# Compensating charge of a polar ionic surface

## Problem

An ionic crystal slab is built of parallel layers whose charge per area alternates between $+\sigma$ and $-\sigma$. The spacing below the outermost layer is $R_1$, the next spacing is $R_2$, and the two alternate through the slab. The charge of the outermost layer may be altered to a value $\sigma_s$.

1. Find the value of $\sigma_s$ at which the mean field inside the slab vanishes, and show that no other value will do.
2. Find the charge on the opposite face and the potential difference across the whole slab.
3. Show that the same $\sigma_s$ gives the least field energy in each interior repeat.
4. Find the condition that replaces the result when several layers near the surface share the compensating charge.
5. Evaluate the result for SrTiO$_3$(111), with alternating SrO$_3$ and Ti layers.

## Premises and conventions

- **Axis.** The $z$ axis is normal to the layers and points into the slab. The outermost layer of the upper face lies at $z=0$.
- **Repeat.** One repeat has the length $L=R_1+R_2$. The slab has $N\ge 2$ repeats, numbered $n=0,1,\dots,N-1$. Repeat $n$ contributes one layer at $z=nL$ and one at $z=nL+R_1$.
- **Charges.** Layers at $z=nL$ carry $+\sigma$ and layers at $z=nL+R_1$ carry $-\sigma$. The two exceptions are the outermost layers: the upper one carries $\sigma_s$ and the lower one carries $\sigma_b$. The symbol $\sigma$ is a nonzero real number of either sign, so that both terminations are covered.
- **Geometry.** All ions of a layer lie in one plane, and the layers keep their bulk positions. The arrangement is periodic parallel to the surface.
- **Medium.** The region between the outermost layers has a uniform, linear and isotropic background permittivity $\varepsilon_0\varepsilon_b$. Vacuum lies outside.
- **Outer field.** The slab is neutral as a whole and no external field is applied. The laterally averaged normal field in the vacuum is therefore zero on both sides.
- **Potential.** The field is $E=-d\phi/dz$, in SI units. A potential drop is the potential at the smaller $z$ minus the potential at the larger $z$, which equals $\int E\,dz$ between the two points.

## Solution

### Step 1. Reduction to one dimension

Let $\rho$ be the charge density of the ions and $\mathbf D$ the displacement field. Gauss's law reads

$$\nabla\cdot\mathbf D=\rho .$$

Average this equation over one surface cell at fixed $z$. The terms $\partial D_x/\partial x$ and $\partial D_y/\partial y$ integrate to fluxes through opposite sides of the cell. These fluxes cancel because the arrangement is periodic. With $D(z)$ as the average of $D_z$, what remains is

$$\frac{dD}{dz}=\bar\rho(z).$$

The averaged density $\bar\rho$ is zero between layers, so $D$ is constant in each gap. Integration across a layer of charge per area $q$ gives the jump

$$D(\text{below})-D(\text{above})=q .$$

Since $\varepsilon_b$ is uniform inside the slab, the averaged field in each gap is

$$E=\frac{D}{\varepsilon_0\varepsilon_b}.$$

The lateral arrangement of the ions thus enters the averaged field through the charge per area of each layer alone.

### Step 2. The field in the gaps

Above the slab $D=0$. Crossing the outermost layer adds $\sigma_s$, so the first gap, of width $R_1$, has

$$D_1=\sigma_s .$$

The next layer adds $-\sigma$. The following gap, of width $R_2$, has

$$D_2=\sigma_s-\sigma .$$

The next layer adds $+\sigma$ and restores $D=\sigma_s$. The sequence then repeats. By induction, every gap of width $R_1$ has $D_1$ and every gap of width $R_2$ has $D_2$. The fields are

$$E_1=\frac{\sigma_s}{\varepsilon_0\varepsilon_b},\qquad E_2=\frac{\sigma_s-\sigma}{\varepsilon_0\varepsilon_b}.$$

The last gap of the slab has width $R_1$ and displacement $\sigma_s$. The lowest layer adds $\sigma_b$, and the displacement below it must be zero. Hence

$$\sigma_b=-\sigma_s .$$

The sum of all layer charges confirms this. The interior layers contribute $(N-1)\sigma-(N-1)\sigma=0$, so neutrality requires $\sigma_s+\sigma_b=0$.

### Step 3. The condition for zero mean field

One repeat contains one gap of each kind. The potential drop over it is

$$E_1R_1+E_2R_2=\frac{\sigma_sR_1+(\sigma_s-\sigma)R_2}{\varepsilon_0\varepsilon_b}.$$

Collect the terms in $\sigma_s$ and divide by $L$ to obtain the mean field:

$$\langle E\rangle=\frac{1}{\varepsilon_0\varepsilon_b}\left(\sigma_s-\sigma\,\frac{R_2}{R_1+R_2}\right).$$

The field inside the slab has period $L$. Its average over any interval of length $L$ within the slab is therefore the same, wherever the interval begins.

The mean field is linear in $\sigma_s$ with the nonzero slope $1/(\varepsilon_0\varepsilon_b)$. It has exactly one zero:

$$\boxed{\;\sigma_s=\sigma_c\equiv\sigma\,\frac{R_2}{R_1+R_2}\;}$$

The change from the bulk value, as a fraction of that value, is

$$\frac{\sigma-\sigma_c}{\sigma}=\frac{R_1}{R_1+R_2}.$$

Three consequences follow.

- **The permittivity cancels.** The factor $\varepsilon_b$ scales the mean field but does not move its zero.
- **The unaltered surface has a mean field.** Setting $\sigma_s=\sigma$ gives
$$\langle E\rangle_0=\frac{\sigma}{\varepsilon_0\varepsilon_b}\,\frac{R_1}{R_1+R_2}.$$
- **The place of the cut matters.** If the crystal is cut so that $R_2$ lies below the outermost layer, the two spacings exchange roles. The outermost layer must then carry the fraction $R_1/(R_1+R_2)$ of its bulk charge.

The local fields do not vanish at compensation. Substitution of $\sigma_c$ gives

$$E_1=\frac{\sigma}{\varepsilon_0\varepsilon_b}\frac{R_2}{L},\qquad
E_2=-\frac{\sigma}{\varepsilon_0\varepsilon_b}\frac{R_1}{L}.$$

The fields are opposite in sign, and the products $E_1R_1$ and $E_2R_2$ cancel.

### Step 4. The potential difference across the slab

From the uppermost to the lowest layer there are $N$ gaps of width $R_1$ and $N-1$ gaps of width $R_2$. The total drop is

$$V_N=\frac{N R_1\sigma_s+(N-1)R_2(\sigma_s-\sigma)}{\varepsilon_0\varepsilon_b}.$$

Write $(N-1)R_2(\sigma_s-\sigma)=NR_2(\sigma_s-\sigma)+R_2(\sigma-\sigma_s)$ and use $R_2\sigma=L\sigma_c$. Then

$$V_N=\frac{N L(\sigma_s-\sigma_c)+R_2(\sigma-\sigma_s)}{\varepsilon_0\varepsilon_b}.$$

Let $\sigma_s$ have a value that does not depend on $N$. The first term grows in proportion to $N$ unless $\sigma_s=\sigma_c$, while the second does not depend on $N$. The potential difference therefore stays bounded as the slab thickens if and only if $\sigma_s=\sigma_c$. This is the condition of Step 3 again.

The two cases of interest are

$$V_N(\sigma_s=\sigma)=\frac{N\sigma R_1}{\varepsilon_0\varepsilon_b},\qquad
V_N(\sigma_s=\sigma_c)=\frac{\sigma}{\varepsilon_0\varepsilon_b}\,\frac{R_1R_2}{R_1+R_2}.$$

The compensated slab keeps a finite potential difference between its outermost layers. It arises because the slab has one more gap of width $R_1$ than of width $R_2$. Every complete repeat contributes zero.

### Step 5. The field energy of a repeat

The energy density of the averaged field in the linear medium is $\tfrac12\varepsilon_0\varepsilon_bE^2$. Integration over one repeat gives the energy per surface area

$$u=\frac{\sigma_s^2R_1+(\sigma_s-\sigma)^2R_2}{2\varepsilon_0\varepsilon_b}.$$

Expand the numerator:

$$\sigma_s^2R_1+(\sigma_s-\sigma)^2R_2=L\sigma_s^2-2R_2\sigma\sigma_s+R_2\sigma^2 .$$

Complete the square with $R_2\sigma=L\sigma_c$. The constant that remains is

$$R_2\sigma^2-L\sigma_c^2=R_2\sigma^2\left(1-\frac{R_2}{L}\right)=\frac{R_1R_2}{L}\sigma^2 .$$

Hence

$$u=\frac{1}{2\varepsilon_0\varepsilon_b}\left[\frac{R_1R_2}{R_1+R_2}\,\sigma^2+(R_1+R_2)(\sigma_s-\sigma_c)^2\right].$$

The first term does not depend on $\sigma_s$. The second is nonnegative and vanishes at $\sigma_s=\sigma_c$ alone. The charge that removes the mean field is thus also the charge that minimizes the field energy of a repeat.

By Step 3, $\sigma_s-\sigma_c=\varepsilon_0\varepsilon_b\langle E\rangle$. The excess energy per area and repeat is therefore

$$\Delta u=\frac{L(\sigma_s-\sigma_c)^2}{2\varepsilon_0\varepsilon_b}=\frac12\,\varepsilon_0\varepsilon_b\langle E\rangle^2L .$$

It is the energy of a uniform field of strength $\langle E\rangle$ over the length $L$. The excess in a stack of complete repeats is proportional to their number.

### Step 6. Compensating charge shared by several layers

Now start from bulk charges in all layers. Add charges $\delta_0,\delta_1,\dots,\delta_{m-1}$ per area to the first $m$ layers of the upper face. Let the opposite total be added near the lower face, and let at least one complete repeat lie between the two altered regions. Define

$$\Delta=\sum_{j=0}^{m-1}\delta_j .$$

Between the altered regions, each displacement is the sum of all charges above it. Relative to the unaltered slab it is shifted by $\Delta$. The gaps of width $R_1$ have $D=\sigma+\Delta$, and those of width $R_2$ have $D=\Delta$. The mean field is

$$\langle E\rangle=\frac{(\sigma+\Delta)R_1+\Delta R_2}{\varepsilon_0\varepsilon_bL}=\frac{\sigma R_1+\Delta L}{\varepsilon_0\varepsilon_bL}.$$

It vanishes if and only if

$$\Delta=-\sigma\,\frac{R_1}{R_1+R_2}.$$

The interior field fixes the total compensating charge and leaves its division among the outer layers free. If the outermost layer alone is altered, then $m=1$ and $\sigma_s=\sigma+\Delta=\sigma_c$, as in Step 3.

## Numerical illustration: SrTiO$_3$(111)

**Layer spacing.** In the cubic cell of edge $a$, place Sr at the corners, Ti at the body centre and O at the face centres. A plane normal to $[111]$ is labelled by $(x+y+z)/a$, where $x,y,z$ are here the coordinates along the cube edges. Sr and O have whole-number labels, so they share planes of composition SrO$_3$. Ti has half-integer labels. A step of $1/2$ in the label is a distance

$$R_1=R_2=\frac{a}{2\sqrt3}.$$

**Surface cell.** The in-plane vectors $a(1,-1,0)$ and $a(0,1,-1)$ span the area $A_c=\sqrt3\,a^2$. The volume $A_c(R_1+R_2)=a^3$ is that of one formula unit. Each SrO$_3$ layer thus has one Sr and three O per surface cell, and each Ti layer has one Ti.

**Input data.** The lattice constant is $a=$ 3.905 Å (room temperature; compiled value, Zhang 2017). The background permittivity is set to the high-frequency dielectric constant, $\varepsilon_b=$ 5.2 (temperature not stated; compiled value, Pishtshev 2010). The ions carry assumed formal charges which, in units of $e$, are 2 for Sr, 4 for Ti and −2 for O. The slab has $N=$ 10 repeats, an SrO$_3$ layer as its upper face and a Ti layer as its lower face. The electrical results below are those of this model.

**Charge.** An SrO$_3$ layer has $2e-3\cdot2e=-4e$ per surface cell, so

$$\sigma=-\frac{4e}{\sqrt3\,a^2}.$$

Equal spacings give $\sigma_c=\sigma/2$. The outermost SrO$_3$ layer must carry $-2e$ per cell instead of $-4e$, and the outermost Ti layer $+2e$ instead of $+4e$.

| Quantity | Value |
|---|---|
| Spacing $R_1=R_2$ | 1.13 Å |
| Surface cell area $A_c$ | 0.264 nm² |
| Bulk layer charge $\sigma$ | −2.43 C/m² |
| Compensated outermost charge $\sigma_c$ | −1.21 C/m² |
| Mean field with $\sigma_s=\sigma$ | −26.4 V/nm |
| Potential difference $V_N$ with $\sigma_s=\sigma$ | −59.4 V |
| Potential difference $V_N$ with $\sigma_s=\sigma_c$ | −2.97 V |

The negative potential differences mean that the SrO$_3$ face lies at the lower potential.

With the compensated charge $\sigma_c$ the potential difference stays the same as repeats are added, whereas with the bulk charge $\sigma$ it grows in magnitude in proportion to $N$. The plot shows $V_N$ for SrTiO$_3$(111) at four fixed values of $\sigma_s$, with $\varepsilon_b=$ 5.2; the lines connect the values at whole $N$. Charges on either side of $\sigma_c$ give slopes of opposite sign, and only the line for $\sigma_c$ is level.

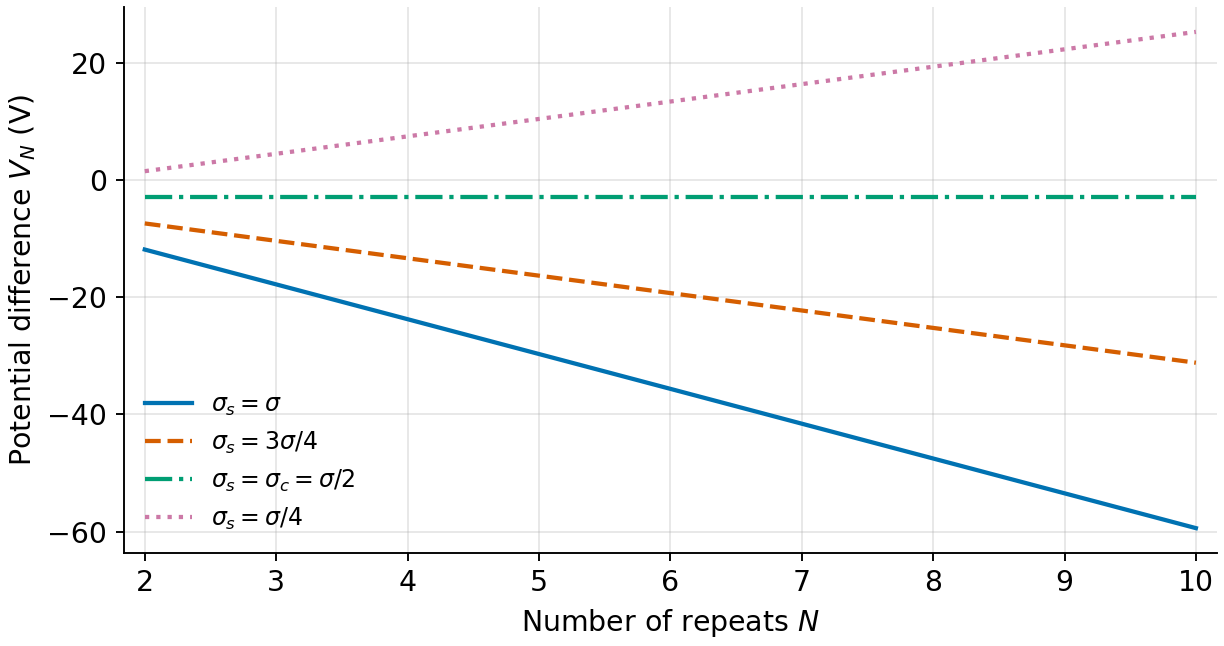

**An ionic arrangement that meets the condition.** Removing one O$^{2-}$ per surface cell from the outermost SrO$_3$ layer changes its charge from $-4e$ to $-2e$. Removing half of the Ti$^{4+}$ ions from the outermost Ti layer changes its charge from $+4e$ to $+2e$ per cell. The two removals together leave the slab neutral, and the mean field in its interior repeats is zero.